\section*{Office hours: what a spin-forbidden line with $g$ near $-8$ reveals}

\textbf{Lecturer:} Take a two-valley model for monolayer WS$_2$ in a field $B$ along $+z$. The table lists $y=E_{K'}-E_K$, the transition energy in valley $K'$ minus that in $K$, for a spin-allowed line $A$ and a spin-forbidden line $D$. All values were made for this exercise.

\begin{center}
\begin{tabular}{ccc}
$B$ (T) & $y_A$ (meV) & $y_D$ (meV)\\ \hline
15 & 3.5 & 7.6\\
30 & 6.9 & 15.0\\
45 & 10.5 & 22.5\\
60 & 13.9 & 30.1
\end{tabular}
\end{center}

Each reading has a standard error $\sigma_y=$ 0.1 meV, and the fields are taken as free of error. At $K$, the gap between the spin-up band edges is $\Delta_1=$ 2.30 eV and that between the spin-down edges is $\Delta_2=$ 2.70 eV, each with standard error $\sigma_\Delta=$ 0.01 eV. All errors are independent. Find the orbital moment of the valence states and the band velocity $v$.

\textbf{Student:} The velocity? The two bands have the same valley moment, so it drops out of any transition.

\textbf{Lecturer:} Let us see when it does. For one spin, with $\tau=+1$ at $K$ and $-1$ at $K'$, the model is
\begin{equation}
H=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\tfrac{\Delta}{2}\sigma_z .
\end{equation}
A constant offset for each spin is left out, since it does not change the states. The bands lie at $\pm w/2$, where $w=\sqrt{\Delta^2+4\hbar^2v^2k^2}$. The electron charge is $-e$, and a moment $m_z$ has energy $-m_zB$. A wave packet in band $n$, with $l$ the other band, has
\begin{equation}
m_z=\frac{e}{\hbar}\,\mathrm{Im}\langle\partial_{k_x}u_n|(H-E_n)|\partial_{k_y}u_n\rangle
=\frac{e}{\hbar}\,\frac{\mathrm{Im}\left[\langle n|\partial_{k_x}H|l\rangle\langle l|\partial_{k_y}H|n\rangle\right]}{E_l-E_n}.
\end{equation}
Exchanging $n$ and $l$ reverses the sign of both numerator and denominator, so the bands share one moment. In the conduction band, $\sigma_x\sigma_y=i\sigma_z$ makes the numerator $\tau\hbar^2v^2\langle\sigma_z\rangle=\tau\hbar^2v^2\Delta/w$, and the denominator is $-w$. Hence
\begin{equation}
m_z(k)=-\tau\,\frac{e\hbar v^2\Delta}{\Delta^2+4\hbar^2v^2k^2}.
\end{equation}
Expanding $w/2$ for small $k$ gives the edge mass $m^*=\Delta/(2v^2)$. With $\mu_B=e\hbar/(2m_0)$, the edge moment has magnitude $e\hbar v^2/\Delta=(m_0/m^*)\mu_B$.

\textbf{Student:} So I was right.

\textbf{Lecturer:} For two bands of the same spin, yes. Line $D$ joins bands of different spin, and those belong to different gaps. Here are the remaining premises. Both spins share $v$. The transitions are taken at $k=0$, and the electron--hole binding energy is equal in the two valleys. A spin contributes $\pm\mu_BB$. The valence states carry an additional atomic angular momentum $\tau L\hbar$, with energy $\tau L\mu_BB$, and the conduction states carry none. Both lines start from the spin-up valence edge at $K$. Write $U=m_0v^2$. The shifts at $K$, in units of $\mu_BB$, are
\begin{align}
\text{valence, up:}&\quad 1+L+2U/\Delta_1,\nonumber\\
\text{conduction, up:}&\quad 1+2U/\Delta_1,\\
\text{conduction, down:}&\quad -1+2U/\Delta_2.\nonumber
\end{align}
Time reversal flips the spins and all these signs at $K'$. Define $g$ by $E_K-E_{K'}=g\mu_BB$, and let $G=-g$, so that $y=G\mu_BB$. Subtracting the valence shift from each conduction shift gives
\begin{equation}
G_A=2L,\qquad G_D=2L+4+4U\left(\frac1{\Delta_1}-\frac1{\Delta_2}\right).
\end{equation}
In line $A$ both the spin and the valley terms cancel. In line $D$ the spin terms add, and a difference of valley terms survives.

\textbf{Student:} Then I need two slopes. I could just use the highest field.

\textbf{Lecturer:} That would discard three readings. Least squares for a line through the origin gives
\begin{equation}
G=\frac{\sum_i B_iy_i}{\mu_B\sum_iB_i^2},\qquad
\sigma_G=\frac{\sigma_y}{\mu_B\sqrt{\sum_iB_i^2}} .
\end{equation}
The results are $G_A=$ 4.008 and $G_D=$ 8.657, each with $\sigma_G=$ 0.021. Therefore $L=G_A/2=$ 2.004 $\pm$ 0.011.

\textbf{Student:} That is 2 within its error. So the valence states are $d$ orbitals with magnetic quantum number $+2$ at $K$ and $-2$ at $K'$?

\textbf{Lecturer:} If you add the premise that they are $d$ orbitals with an integer quantum number, yes. The spin-allowed splitting $E_K-E_{K'}$ is then $-4\mu_BB$.

\textbf{Student:} And the forbidden line should have $g=-8$. I'd call the rest noise.

\textbf{Lecturer:} Test it. The excess is
\begin{equation}
q=G_D-G_A-4=4U\left(\frac1{\Delta_1}-\frac1{\Delta_2}\right),\qquad \sigma_q=\sqrt2\,\sigma_G .
\end{equation}
The data give $q=$ 0.649 $\pm$ 0.030, which is 22 standard errors from zero. With $L=2$, the value $g=-8$ would require equal gaps or zero velocity.

All four readings of line $D$ lie above the line of slope $G_A+4$, which is what remains of $G_D$ without the valley terms. At 60 T the fit to $D$ is higher than that line by 2.3 meV, while a single reading has a standard error of 0.1 meV. The plot shows $y$ against $B$ for both transitions, with the least-squares lines through the origin.

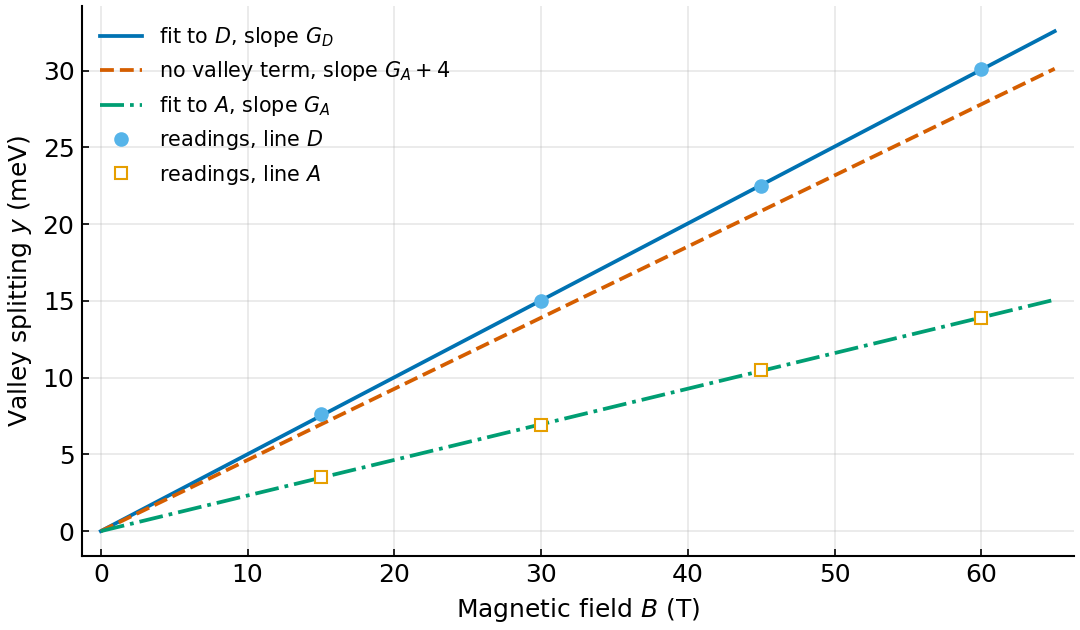

\textbf{Student:} Fine. With $D=1/\Delta_1-1/\Delta_2$, I get $U=q/(4D)$. My slope $G_D$ is good to 0.24\%, so $U$ should be about as good.

\textbf{Lecturer:} No, because $q$ is what remains after a subtraction. The absolute error survives while the value shrinks, so $q$ is uncertain by 4.6\%. The gaps also enter through a difference. To first order in the errors,
\begin{equation}
\left(\frac{\sigma_U}{U}\right)^2=\frac{2\sigma_G^2}{q^2}+\frac{\sigma_\Delta^2}{D^2}\left(\frac1{\Delta_1^4}+\frac1{\Delta_2^4}\right),\qquad
\frac{\sigma_v}{v}=\frac12\frac{\sigma_U}{U}.
\end{equation}
This gives $U=$ 2.52 $\pm$ 0.15 eV, and $\hbar v=$ 0.438 $\pm$ 0.013 eV\,nm.

\textbf{Student:} The edge moment for spin up at $K$ is $M\mu_B$ with $M=2U/\Delta_1$. I'll add the relative errors of $U$ and $\Delta_1$ in quadrature.

\textbf{Lecturer:} They are correlated, since $\Delta_1$ is already inside $U$. Raising $\Delta_1$ raises the inferred $U$, and the division by $\Delta_1$ takes part of that back. Eliminate $U$ first:
\begin{equation}
M=\frac{q}{2(1-\Delta_1/\Delta_2)},\qquad
\left(\frac{\sigma_M}{M}\right)^2=\frac{2\sigma_G^2}{q^2}
+\frac{\sigma_\Delta^2\left(1/\Delta_2^2+\Delta_1^2/\Delta_2^4\right)}{(1-\Delta_1/\Delta_2)^2}.
\end{equation}
The result is $M=$ 2.19 $\pm$ 0.12. Since $M=m_0/m^*$, the edge mass is $m^*=$ 0.456 $\pm$ 0.026 $m_0$. Your quadrature would have overstated the error.

\textbf{Student:} One last objection. If $L$ is the integer 2, why pay for the error of $G_A$ at all?

\textbf{Lecturer:} With that premise you need not. Put $q=G_D-8$, whose error is $\sigma_G$, and replace $2\sigma_G^2$ by $\sigma_G^2$ in the last formula. Then $M=$ 2.22 $\pm$ 0.10. The smaller error is bought with the added premise, whereas the first estimate lets the data determine $L$.

\textbf{Student:} So the spin-allowed line gives the atomic moment, and the spin-forbidden line, with the known gaps, gives the valley moment through the excess of $G_D$ over $G_A+4$.

\textbf{Lecturer:} Yes, and the excess is proportional to the difference of the inverse gaps. As the two gaps approach each other, $D$ tends to zero, and a fixed error in the slopes gives an ever larger error in $U$.